# Inferring electron temperature and oxide capacitance from a charging transient

## Question

I'm modelling the charging of a flat, uniform SiO₂ film, 1 µm thick, on silicon in an etching plasma. The ion current density to the surface is constant, $J=$ 1 mA/cm². The silicon is an equipotential held at a fixed potential relative to the plasma, and the oxide doesn't leak. At $t=0$ the surface is more negative than its floating potential.

These readings of the surface potential $S$, relative to the silicon, were made up for the exercise and rounded to the second decimal:

| Time (µs) | $S$ (V) |
|---:|---:|
| 0 | −7.96 |
| 40 | 3.18 |
| 60 | 7.73 |
| 80 | 10.49 |
| 200 (plateau) | 12.03 |

Each reading has an independent standard error of 0.05 V. The standard errors of $J$ and of the film thickness $d$ are 2 % and 1 %, and the times carry no error. The electrons are Maxwellian and retarded by the surface. How do I obtain the electron temperature, the capacitance per area and the film's relative permittivity, with their errors?

## Answer

Three readings and the plateau determine the parameters. The reading at 60 µs can be held back as a test.

### 1. The transient

Let $V=S-S_f$ be the surface potential measured from the floating potential, whose reading is $S_f$. Let $T_e$ be the electron temperature in volts, that is $k_BT_e^{\text{(kelvin)}}/e$, and $C$ the capacitance per area. At $V=0$ the electron and ion currents balance, so the retarded electron current density has magnitude $Je^{V/T_e}$. Ions charge the surface positively, hence

$$C\frac{dV}{dt}=J\left(1-e^{V/T_e}\right).$$

Put $u=e^{-V/T_e}$. Then

$$\frac{du}{dt}=-\frac{u}{T_e}\frac{dV}{dt}=-\frac{J}{CT_e}(u-1),$$

which is linear. With $V_0=V(0)$ its solution is

$$e^{-V/T_e}=1+\left(e^{-V_0/T_e}-1\right)e^{-t/\tau},\qquad \tau=\frac{CT_e}{J}.$$

For $V_0<0$ the right side stays above 1, so $V$ stays negative. With the floating potential below the plasma potential, the surface therefore stays in the electron-retarding range.

### 2. One equation for the temperature

Use the readings at $0,\Delta,2\Delta$, with $\Delta=$ 40 µs, and number them 0, 1, 2. Define the positive voltages $w_k=S_f-S_k$:

- $w_0=$ 19.99 V
- $w_1=$ 8.85 V
- $w_2=$ 1.54 V

With $L_k=\ln(e^{w_k/T_e}-1)$, the transient says that $L_k$ falls by $\Delta/\tau$ in each interval. Eliminating $\tau$ gives

$$H\equiv 2L_1-L_0-L_2=0.$$

This equation contains neither $J$ nor $C$ nor $\Delta$. The shape of the voltage curve alone fixes $T_e$.

**Is the root unique?** Let $a=1/T_e$ and $\varphi(x)=x/(1-e^{-x})$. Then

$$\frac{dH}{da}=\frac{2\varphi(aw_1)-\varphi(aw_0)-\varphi(aw_2)}{a}.$$

For $x>0$,

$$\varphi''(x)=\frac{(x/2)\coth(x/2)-1}{2\sinh^2(x/2)}>0,$$

because $\tanh y<y$ for $y>0$. Since $\varphi'(0)=1/2$, the function $\varphi$ is also increasing. If $w_1<(w_0+w_2)/2$, convexity and monotonicity give

$$\varphi(aw_0)+\varphi(aw_2)\ge2\varphi\!\left(a\frac{w_0+w_2}{2}\right)>2\varphi(aw_1),$$

so $H$ decreases with $a$. It starts from $\ln[w_1^2/(w_0w_2)]$ as $a\to0$ and tends to $-\infty$ as $a\to\infty$. There is thus one root if

$$\sqrt{w_0w_2}<w_1<\frac{w_0+w_2}{2}.$$

Here the two bounds are 5.55 V and 10.8 V, and $w_1$ lies between them. Solving $H=0$ numerically gives $T_e=$ 4.14 V.

### 3. Capacitance and permittivity

Let $\Lambda=L_0-L_1=\Delta/\tau$. Then

$$\tau=\frac{\Delta}{\Lambda},\qquad C=\frac{J\Delta}{\Lambda T_e},\qquad \varepsilon_r=\frac{Cd}{\varepsilon_0}.$$

The last relation is that of a parallel-plate capacitor, which the flat film and equipotential silicon justify. The values are $\Lambda=$ 2.81, $\tau=$ 14.2 µs, $C=$ 3.44 nF/cm² and $\varepsilon_r=$ 3.89. They belong to the model and its made-up data.

Two checks follow:

- **Plateau:** at 200 µs the fitted transient is still 0.41 mV below the floating potential. This is less than the reading error, so using that reading as $S_f$ is consistent.
- **Held-back reading:** at 60 µs the fit predicts $S=$ 7.71 V, against the reading of 7.73 V. The difference is smaller than one standard error of a reading.

How does the shape of the transient single out $T_e$? The surface potential is plotted for the fitted $T_e=$ 4.14 V and for half and twice that value, with $S_f$ held at 12.03 V and $\tau$ chosen each time so that the curve passes through the readings at 0 and 40 µs. Of the three curves, only the fitted one also meets the readings at 60 and 80 µs; the curve for the lower temperature runs above them and the one for the higher temperature below.

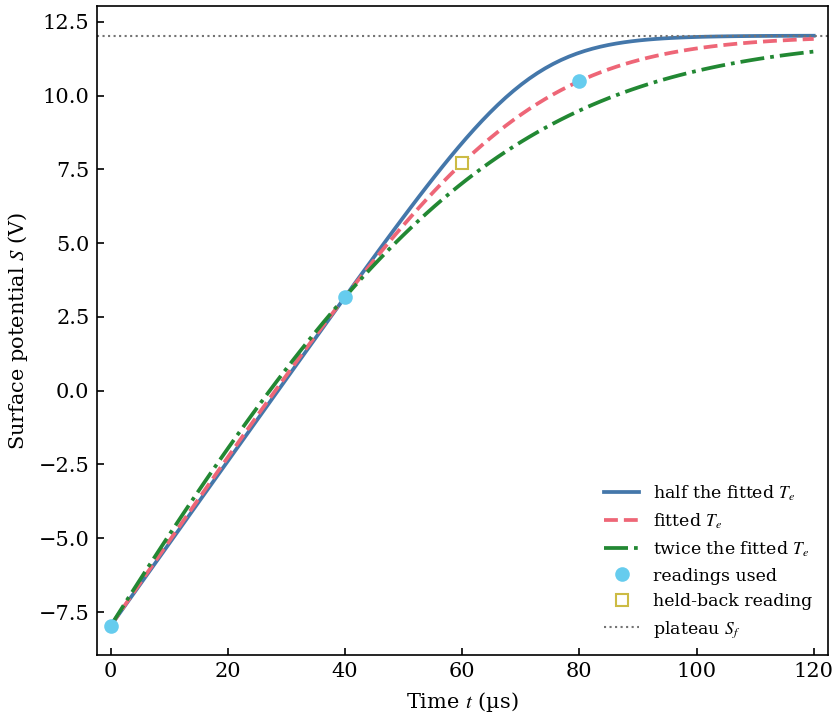

### 4. How the errors carry through

To first order in the errors, define

$$q_k=\frac{1}{1-e^{-w_k/T_e}},\qquad \varphi_k=\frac{w_k}{T_e}q_k,\qquad D=\varphi_0+\varphi_2-2\varphi_1.$$

Differentiating $L_k$ gives

$$dL_k=q_k\frac{dw_k}{T_e}-\varphi_k\frac{dT_e}{T_e}.$$

Since $dH=0$,

$$\frac{dT_e}{T_e}=\sum_k A_k\frac{dw_k}{T_e},\qquad (A_0,A_1,A_2)=\frac{(q_0,-2q_1,q_2)}{D}.$$

For the capacitance, differentiate $\ln C=\ln J+\ln\Delta-\ln\Lambda-\ln T_e$:

$$\frac{dC}{C}=\frac{dJ}{J}+\sum_k B_k\frac{dw_k}{T_e},$$

$$B_0=-\frac{q_0}{\Lambda}-\kappa A_0,\quad B_1=\frac{q_1}{\Lambda}-\kappa A_1,\quad B_2=-\kappa A_2,\quad \kappa=1-\frac{\varphi_0-\varphi_1}{\Lambda}.$$

The three $w_k$ share the plateau reading, so their errors are correlated. Substitute $dw_k=dS_f-dS_k$ before adding variances. With $\sigma$ the standard error of one reading,

$$\left(\frac{\sigma_{T_e}}{T_e}\right)^2=\frac{\sigma^2}{T_e^2}\left[\sum_kA_k^2+\Big(\sum_kA_k\Big)^2\right],$$

$$\left(\frac{\sigma_C}{C}\right)^2=\left(\frac{\sigma_J}{J}\right)^2+\frac{\sigma^2}{T_e^2}\left[\sum_kB_k^2+\Big(\sum_kB_k\Big)^2\right].$$

For the permittivity, add $(\sigma_d/d)^2$ to the second expression, the errors of $J$, $d$ and the readings being independent.

The coefficients are:

| $k$ | $A_k$ | $B_k$ |
|---:|---:|---:|
| 0 | 0.827 | −0.466 |
| 1 | −1.86 | 0.644 |
| 2 | 2.64 | −0.342 |

The largest $A_k$ in magnitude belongs to the last of the three readings, where $w_k$ is smallest. As a finite test, raise $S_2$ by one standard error and solve $H=0$ again: $T_e$ becomes 4.01 V, while the first-order formula gives 4.00 V.

An error in $T_e$ enters $C$ with the weight $-\kappa$, where $\kappa=$ 0.129. The voltage readings contribute 1.1 % to the error of $C$, compared with 4.5 % for $T_e$.

### Result

| Quantity | Value | Standard error |
|---|---:|---:|
| $T_e$ (V) | 4.14 | 0.18 |
| $C$ (nF/cm²) | 3.44 | 0.078 |
| $\varepsilon_r$ | 3.89 | 0.096 |

A calibration error in $J$ changes $C$ and $\varepsilon_r$ in proportion and leaves $T_e$ unchanged.